# Self-field loss of an elliptical wire and a thin strip

An alternating transport current drives the flux of its own magnetic field into and out of a type-II superconductor. The motion of this flux against pinning dissipates energy. For a conductor of critical current $I_c$ carrying a current of amplitude $I_m$, we derive the loss $Q$ per cycle and per unit length as a function of

$$F=\frac{I_m}{I_c},$$

for a wire of elliptical cross-section and for a thin strip. The results are the Norris formulas.

## Premises

SI units are used throughout.

1. The conductor is straight, infinitely long and parallel to $z$. There is no applied field and no field from a return conductor. The current density $J(x,y,t)$ and the electric field $E(x,y,t)$ point along $z$.
2. The fields are quasi-static averages over many vortices, with $\mathbf B=\mu_0\mathbf H$. The model has no displacement current, lower critical field, surface barrier or reversible magnetisation.
3. Pinning holds the vortices at rest up to a critical current density $J_c$, which is independent of position, field and time. The conductor is isothermal. Where vortices move, the current density stays at the critical value. This is Bean's critical-state law:

$$|J|\le J_c,\qquad J=J_c\,\operatorname{sgn}E\quad\text{wherever }E\ne0. \tag{1}$$

4. The conductor starts free of current and flux. The current $I(t)$ rises monotonically to $I_m$ and then oscillates between $I_m$ and $-I_m$, monotonically in each half cycle. We take $0<F<1$ and treat $F=1$ as a limit.
5. The wire fills the ellipse $x^2/a^2+y^2/c^2\le1$, with $a\ge c$, so that $I_c=\pi acJ_c$. The strip has width $2a$ and thickness $d$, and is taken in the limit $d\to0$ at fixed $K_c=J_cd$. It is then a sheet on $y=0$, $|x|\le a$, with $I_c=2aK_c$. For the strip, $J$, $J_c$ and the area element $dS$ in the general formulas stand for the sheet current $K$, its critical value $K_c$ and $dx$.

Equation (1) implies that $E=0$ wherever $|J|<J_c$, and that the local power density is

$$JE=J_c|E|. \tag{2}$$

These premises determine the fields uniquely. Suppose two solutions have the same history $I(t)$, and denote their differences by $\delta J$, $\delta E$ and $\delta\mathbf B$. Since $\delta J$ carries no net current, $\delta\mathbf B$ falls at least as fast as the inverse square of the distance, and Poynting's theorem has no contribution from infinity:

$$\frac{d}{dt}\int\frac{|\delta\mathbf B|^2}{2\mu_0}\,dx\,dy=-\int\delta J\,\delta E\,dS .$$

By (1), a larger $E$ cannot go with a smaller $J$, so $\delta J\,\delta E\ge0$. The non-negative integral on the left starts at zero and cannot grow, so the two solutions coincide. It is therefore enough to construct one solution.

## The vector potential

Write $\mathbf B=\nabla\times(A\hat{\mathbf z})$, so that $B_x=\partial_yA$ and $B_y=-\partial_xA$. Ampère's law becomes $\nabla^2A=-\mu_0J$. With the complex coordinate $\zeta=x+iy$, the solution that vanishes on the axis $\zeta=0$ is

$$A(\zeta)=-\frac{\mu_0}{2\pi}\int J(\zeta')\,\ln\frac{|\zeta-\zeta'|}{|\zeta'|}\,dS'. \tag{3}$$

In this gauge $|A(\zeta)|$ is the magnitude of the flux per unit length passing between the axis and the point $\zeta$.

Faraday's law states that the gradient of $E+\partial_tA$ vanishes, so this sum equals the value of $E$ on the axis. In the solutions constructed below, the axis carries a current density smaller in magnitude than $J_c$, and $E$ vanishes there. Hence

$$E=-\partial_tA. \tag{4}$$

The task is to find a current distribution that equals $J_c$ in an outer region and leaves $A=0$ in an inner region, the core. The boundary of the core is the flux front. For both conductors, this distribution can be assembled from one kind of building block.

## The elliptical current shell

Consider the ellipse with semi-axes $\alpha\ge\beta\ge0$,

$$\zeta(\theta)=\alpha\cos\theta+i\beta\sin\theta=\rho\left(e^{i\theta}+k\,e^{-i\theta}\right),\qquad \rho=\frac{\alpha+\beta}{2},\quad k=\frac{\alpha-\beta}{\alpha+\beta}.$$

A *shell* is a current $dI$ spread along this curve uniformly in the parameter $\theta$. We call $\rho$ its mean radius and define

$$u(\zeta)=\frac1{2\pi}\int_0^{2\pi}\ln\frac{|\zeta-\zeta(\theta)|}{\rho}\,d\theta. \tag{5}$$

To evaluate the integral, put $w=e^{i\theta}$. Since $|w|=1$,

$$\frac{|\zeta-\zeta(\theta)|}{\rho}=\left|w^2-\frac{\zeta}{\rho}\,w+k\right|=|w-w_1|\,|w-w_2|,$$

where the roots satisfy $w_1w_2=k$ and are ordered so that $|w_1|\ge|w_2|$. By Jensen's formula, the mean of $\ln|w-w_j|$ around the unit circle is $\ln|w_j|$ if $|w_j|>1$ and zero otherwise. Because $|w_2|\le\sqrt k\le1$, the second root contributes nothing.

For $k<1$, a root lies on the unit circle if and only if $\zeta$ lies on the ellipse. The modulus $|w_1|$ is continuous in $\zeta$, equals $\sqrt k<1$ at the centre, and grows without bound at large $|\zeta|$. It is therefore below 1 inside the ellipse and above 1 outside:

$$u=0\ \text{ inside and on the shell},\qquad u=\ln|w_1|>0\ \text{ outside}. \tag{6}$$

For $k=1$ the shell is flat and covers the segment $|x|\le\alpha$. On the real axis the roots are $x/\alpha\pm\sqrt{x^2/\alpha^2-1}$. Both have unit modulus on the segment, so $u=0$ there, while $u=\operatorname{arcosh}(|x|/\alpha)$ for $|x|>\alpha$. Thus (6) holds with the segment as the interior. The point $x=\alpha\cos\theta$ passes each position twice, so the flat shell has the sheet current

$$dK=\frac{dI}{\pi\sqrt{\alpha^2-x^2}},\qquad |x|<\alpha. \tag{7}$$

In either case $u(0)=0$, and (3) gives the potential of a shell as

$$dA=-\frac{\mu_0\,dI}{2\pi}\,u(\zeta). \tag{8}$$

A shell thus sends no flux through its own interior.

We also need the potential of one shell averaged over another. Let shell 1 enclose shell 2, and let $\langle\cdot\rangle_j$ denote the mean over the parameter $\theta$ of shell $j$. By (5), both $\langle u_2\rangle_1$ and $\langle u_1\rangle_2$ are double means of the logarithm of the distance between a point of one shell and a point of the other. They differ in that the distance is divided by $\rho_2$ in the first and by $\rho_1$ in the second, so their difference is $\ln(\rho_1/\rho_2)$. The second vanishes by (6). Therefore

$$\langle u_1\rangle_2=0,\qquad \langle u_2\rangle_1=\ln\frac{\rho_1}{\rho_2}. \tag{9}$$

## The first rise of the current

Take a family of nested shells labelled by $f$, which shrink from the outline of the conductor at $f=0$ to the axis at $f=1$. Let the shells between $f$ and $f+df$ carry the current $I_c\,df$. At the instantaneous current $I=\varphi I_c$, fill the shells with $0\le f\le\varphi$. Denote the resulting virgin distribution by $J_v(\zeta;\varphi)$. By (8), its potential is

$$A_v(\zeta;\varphi)=-\frac{\mu_0I_c}{2\pi}\int_0^{\varphi}u_f(\zeta)\,df. \tag{10}$$

The interior of shell $\varphi$ lies within every filled shell, so $A_v=0$ there: it is the core. From (4),

$$E=\frac{\mu_0}{2\pi}\,u_\varphi(\zeta)\,\frac{dI}{dt},$$

which vanishes in the core and is positive outside it while the current rises. The critical-state law is then satisfied if the filled shells add up to $J_v=J_c$ in the conductor outside the core, and to $0\le J_v<J_c$ within the core. We now choose the shells so that this holds. Since each shell adds a non-negative current, $J_v$ at a fixed point does not decrease as $\varphi$ increases.

### Elliptical wire

Use the coordinates $x=sa\cos\theta$, $y=sc\sin\theta$, with $0\le s\le1$. The area element $dS=ac\,s\,ds\,d\theta$ is independent of $\theta$. A uniform current density $J_c$ between $s$ and $s+ds$ is therefore a shell, with semi-axes $sa$ and $sc$ and current $2\pi acJ_c\,s\,ds=2I_c\,s\,ds$.

Filling the region from $s$ to 1 gives the current fraction $f=1-s^2$, with $J_v=J_c$ in that region and $J_v=0$ inside it, as required. The mean radius of shell $f$ is

$$\rho(f)=\frac{a+c}{2}\sqrt{1-f}\qquad\text{(ellipse)}. \tag{11}$$

At peak current the flux front is an ellipse similar to the outline, with semi-axes $a\sqrt{1-F}$ and $c\sqrt{1-F}$.

### Thin strip

Use flat shells, and let those with half-widths between $\alpha$ and $\alpha+d\alpha$ carry the current $g(\alpha)\,d\alpha$. If the front is at $|x|=b$, the shells with $b\le\alpha\le a$ are filled, and (7) gives

$$K(x)=\int_{\max(b,|x|)}^{a}\frac{g(\alpha)\,d\alpha}{\pi\sqrt{\alpha^2-x^2}}.$$

This must equal $K_c$ for $b\le|x|<a$. The condition is met by

$$g(\alpha)=\frac{2K_c\,\alpha}{\sqrt{a^2-\alpha^2}}.$$

To verify it, substitute $\alpha^2=x^2+(a^2-x^2)\sin^2\psi$, which reduces the integrand, including $d\alpha$, to $(2K_c/\pi)\,d\psi$. For $|x|\ge b$ the angle runs from 0 to $\pi/2$, and the integral is $K_c$. For $|x|<b$ it starts instead at the angle $\psi_b$ with $\tan^2\psi_b=(b^2-x^2)/(a^2-b^2)$. Hence

$$K(x)=\begin{cases}\dfrac{2K_c}{\pi}\arctan\sqrt{\dfrac{a^2-b^2}{b^2-x^2}}, & |x|<b,\\[2ex] K_c, & b\le|x|<a.\end{cases} \tag{12}$$

The core of the strip carries a current below $K_c$, although no flux crosses it. The total current is the sum of the shell currents:

$$I=\int_b^a g(\alpha)\,d\alpha=2K_c\sqrt{a^2-b^2}=I_c\sqrt{1-\frac{b^2}{a^2}}.$$

At peak current the front of the strip therefore lies at

$$b=a\sqrt{1-F^2}. \tag{13}$$

The same relation shows that shell $f$ has half-width $a\sqrt{1-f^2}$. The mean radius of a flat shell is half its half-width, so

$$\rho(f)=\frac a2\sqrt{1-f^2}\qquad\text{(strip)}. \tag{14}$$

## The cycle and its loss

As the current falls from $I_m$ to $-I_m$, the variable $\eta=(I_m-I)/(2I_c)$ rises from 0 to $F$. Consider the superposition

$$J=J_v(\zeta;F)-2J_v(\zeta;\eta),\qquad A=A_v(\zeta;F)-2A_v(\zeta;\eta). \tag{15}$$

It obeys Ampère's law by linearity, starts from the peak state, and carries the current $I_c(F-2\eta)=I$. By (4) and (10), its electric field is

$$E=\frac{\mu_0}{2\pi}\,u_\eta(\zeta)\,\frac{dI}{dt}. \tag{16}$$

Outside shell $\eta$ this field is negative, and there $J=J_c-2J_c=-J_c$. Inside shell $\eta$ the field vanishes, and the inequalities $0\le J_v(\zeta;\eta)\le J_v(\zeta;F)$ give $|J|\le J_v(\zeta;F)\le J_c$. Equation (1) holds in both regions, so (15) is the solution on the falling branch.

At $\eta=F$ the state is the negative of the peak state. The rising branch repeats (15) with all signs reversed and restores the peak state. The motion is thus periodic from the first peak onward.

During a half cycle $E$ does not change sign at any point. By (4), the time integral of $|E|$ over the half cycle is then the magnitude of the total change of $A$, which is $2|A_v(\zeta;F)|$. Integrating (2) over both half cycles and over the cross-section gives

$$Q=4J_c\int|A_v(\zeta;F)|\,dS=-4\int J_v(\zeta;F)\,A_v(\zeta;F)\,dS. \tag{17}$$

The second form follows because $A_v\le0$ and because $J_v=J_c$ wherever $A_v\neq0$ in the conductor. The loss of the whole cycle is fixed by the state at the first peak. It is independent of the waveform and of the frequency $\nu$, and the mean power per unit length is $P=\nu Q$.

Now resolve both factors in (17) into shells. Integration against $J_v$ means averaging over shell $f$ and summing with the weight $I_c\,df$, while $A_v$ is given by (10):

$$Q=\frac{2\mu_0I_c^2}{\pi}\int_0^Fdf'\int_0^Fdf\;\langle u_{f'}\rangle_f .$$

By (9), the mean vanishes for $f>f'$ and equals $\ln[\rho(f)/\rho(f')]$ for $f<f'$. Hence

$$Q=\frac{\mu_0I_c^2}{\pi}\,q(F),\qquad q(F)=2\int_0^Fdf'\int_0^{f'}df\,\ln\frac{\rho(f)}{\rho(f')}. \tag{18}$$

Differentiate twice with respect to $F$. In the second differentiation the term from the upper limit vanishes, because the logarithm is zero at $f=F$:

$$q'(F)=2\int_0^F\ln\frac{\rho(f)}{\rho(F)}\,df,\qquad q''(F)=-2F\,\frac{d\ln\rho(F)}{dF}. \tag{19}$$

Together with $q(0)=q'(0)=0$, this determines the loss from the way the front shrinks.

## The Norris formulas

For the ellipse, (11) gives $d\ln\rho/dF=-1/[2(1-F)]$. Then

$$q_e''=\frac{F}{1-F}=\frac1{1-F}-1,\qquad q_e'=-\ln(1-F)-F.$$

The integral of $-\ln(1-f)$ from 0 to $F$ is $(1-F)\ln(1-F)+F$, so a second integration yields

$$\boxed{\,Q_e=\frac{\mu_0I_c^2}{\pi}\left[(1-F)\ln(1-F)+\frac{(2-F)F}{2}\right]\,} \tag{20}$$

For the strip, (14) gives $d\ln\rho/dF=-F/(1-F^2)$. Then

$$q_s''=\frac{2F^2}{1-F^2}=\frac1{1-F}+\frac1{1+F}-2,\qquad q_s'=\ln\frac{1+F}{1-F}-2F.$$

The integral of $\ln(1+f)$ from 0 to $F$ is $(1+F)\ln(1+F)-F$. The terms linear in $F$ from the two logarithms cancel, leaving

$$\boxed{\,Q_s=\frac{\mu_0I_c^2}{\pi}\left[(1-F)\ln(1-F)+(1+F)\ln(1+F)-F^2\right]\,} \tag{21}$$

Both results hold under premises 1 to 5.

### Consequences

**Small amplitudes.** Expanding $q''$ as a geometric series and integrating term by term gives

$$q_e=\sum_{n=3}^\infty\frac{F^n}{n(n-1)}=\frac{F^3}{6}+\frac{F^4}{12}+\dots,\qquad q_s=\sum_{n=2}^\infty\frac{F^{2n}}{n(2n-1)}=\frac{F^4}{6}+\frac{F^6}{15}+\dots$$

As $F\to0$, therefore, $Q_e\simeq\mu_0I_m^3/(6\pi I_c)$ and $Q_s\simeq\mu_0I_m^4/(6\pi I_c^2)$. All terms are positive, so these leading forms are lower bounds. By (19), the different powers come from the motion of the front: its fractional advance is $F/2$ to leading order in the ellipse, and $F^2/2$ in the strip.

The normalised loss $q=\pi Q/(\mu_0I_c^2)$ from (20) and (21) is plotted against $F$ on logarithmic axes, together with the leading forms $F^3/6$ and $F^4/6$. At small amplitudes the curves approach these straight lines, of slope 3 for the ellipse and 4 for the strip. As $F$ grows they rise above the lines, and for $F\to1$ the full loss is 3 times the leading form in the ellipse and 2.3 times in the strip.

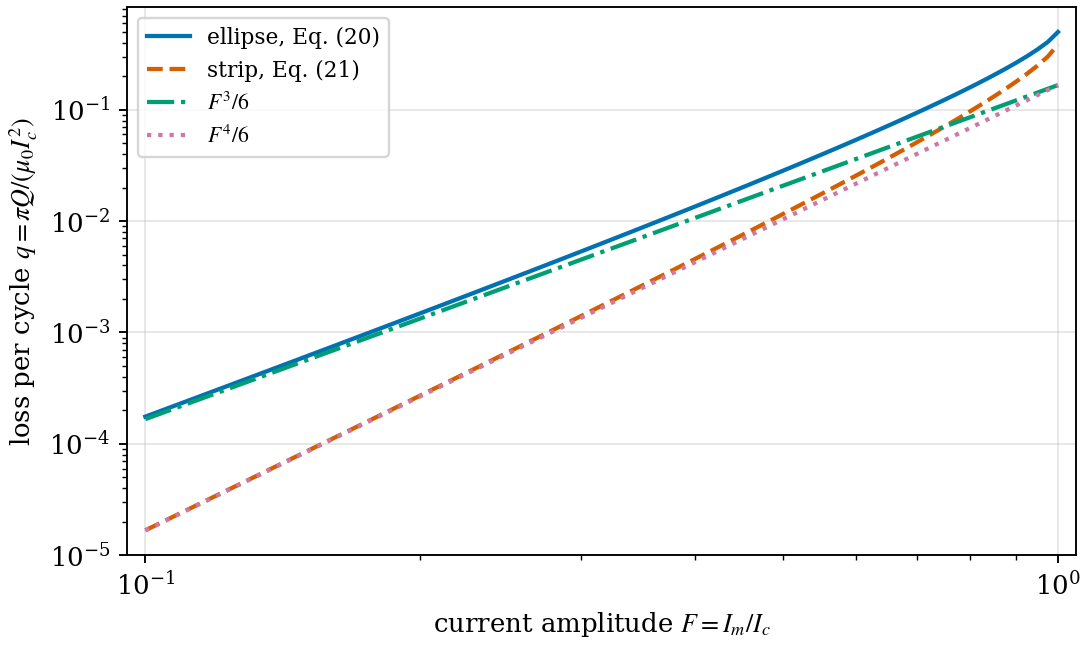

**Comparison at equal critical current.** The ratio $q_s''/q_e''=2F/(1+F)$ is less than 1 for $0<F<1$. Integrating twice from zero shows that the strip loses less than the ellipse at the same $I_c$ and $F$. As $F\to1$, $q_e$ tends to $1/2$ and $q_s$ to $2\ln2-1$, which is 0.386.

**Aspect ratio.** The factor $(a+c)/2$ cancels in (18), so (20) holds for every aspect ratio, including the round wire. A flattened ellipse does not turn into the strip of (21). Its critical sheet current is $2cJ_c\sqrt{1-x^2/a^2}$, which vanishes at the edges, whereas that of the strip is uniform.

### Check by the energy flow

For a round wire of radius $a$, the shells have $k=0$ and $w_1=\zeta/\rho$, so $u_\eta=-\tfrac12\ln(1-\eta)$ on the surface. The surface magnetic field is $H=I/(2\pi a)$, and the Poynting flux into the wire is $EI$ per unit length. Over a cycle the stored energy returns to its initial value, so the inflow must equal the loss. Using (16) with $I=I_c(F-2\eta)$, and doubling the half cycle,

$$\oint EI\,dt=\frac{\mu_0I_c^2}{\pi}\int_0^F(F-2\eta)\ln(1-\eta)\,d\eta=\frac{\mu_0I_c^2}{\pi}\int_0^F(F-\eta)\,\frac{\eta}{1-\eta}\,d\eta .$$

The last step is an integration by parts, in which $\eta(F-\eta)$ vanishes at both ends. The remaining integral is $\int_0^F(F-\eta)\,q_e''(\eta)\,d\eta=q_e(F)$, in agreement with (20).

## Numerical illustration

Consider a model of a round niobium wire held at 4.2 K, carrying a 50 Hz current of amplitude 300 A. Assume a radius of 0.25 mm and a critical current density at this temperature of 2 × 10⁹ A/m², and let the wire obey premises 1 to 5. The numbers that follow belong to this model and are not measured properties of niobium.

The critical current is 393 A, so $F$ is 0.764. At peak current the surface induction $\mu_0I_m/(2\pi a)$ is 0.240 T, and the flux-free core has a radius $a\sqrt{1-F}$ of 0.121 mm. The energy scale $\mu_0I_c^2/\pi$ is 61.7 mJ/m, and the bracket in (20) is 0.131. The wire therefore dissipates 8.10 mJ/m per cycle, a mean power of 0.405 W/m. The cubic term $F^3/6$ supplies 57 percent of this loss.

Give the same cross-sectional area the shape of a strip with an assumed width of 4 mm, and hence a thickness of 0.0491 mm, and treat it as a sheet with the same $J_c$. Then $I_c$ and $F$ are unchanged. By (13), the flux fronts stop 1.29 mm from the centre line, and the bracket in (21) is 0.0767. The strip dissipates 4.73 mJ/m per cycle, or 0.237 W/m, which is 58 percent of the loss of the round wire.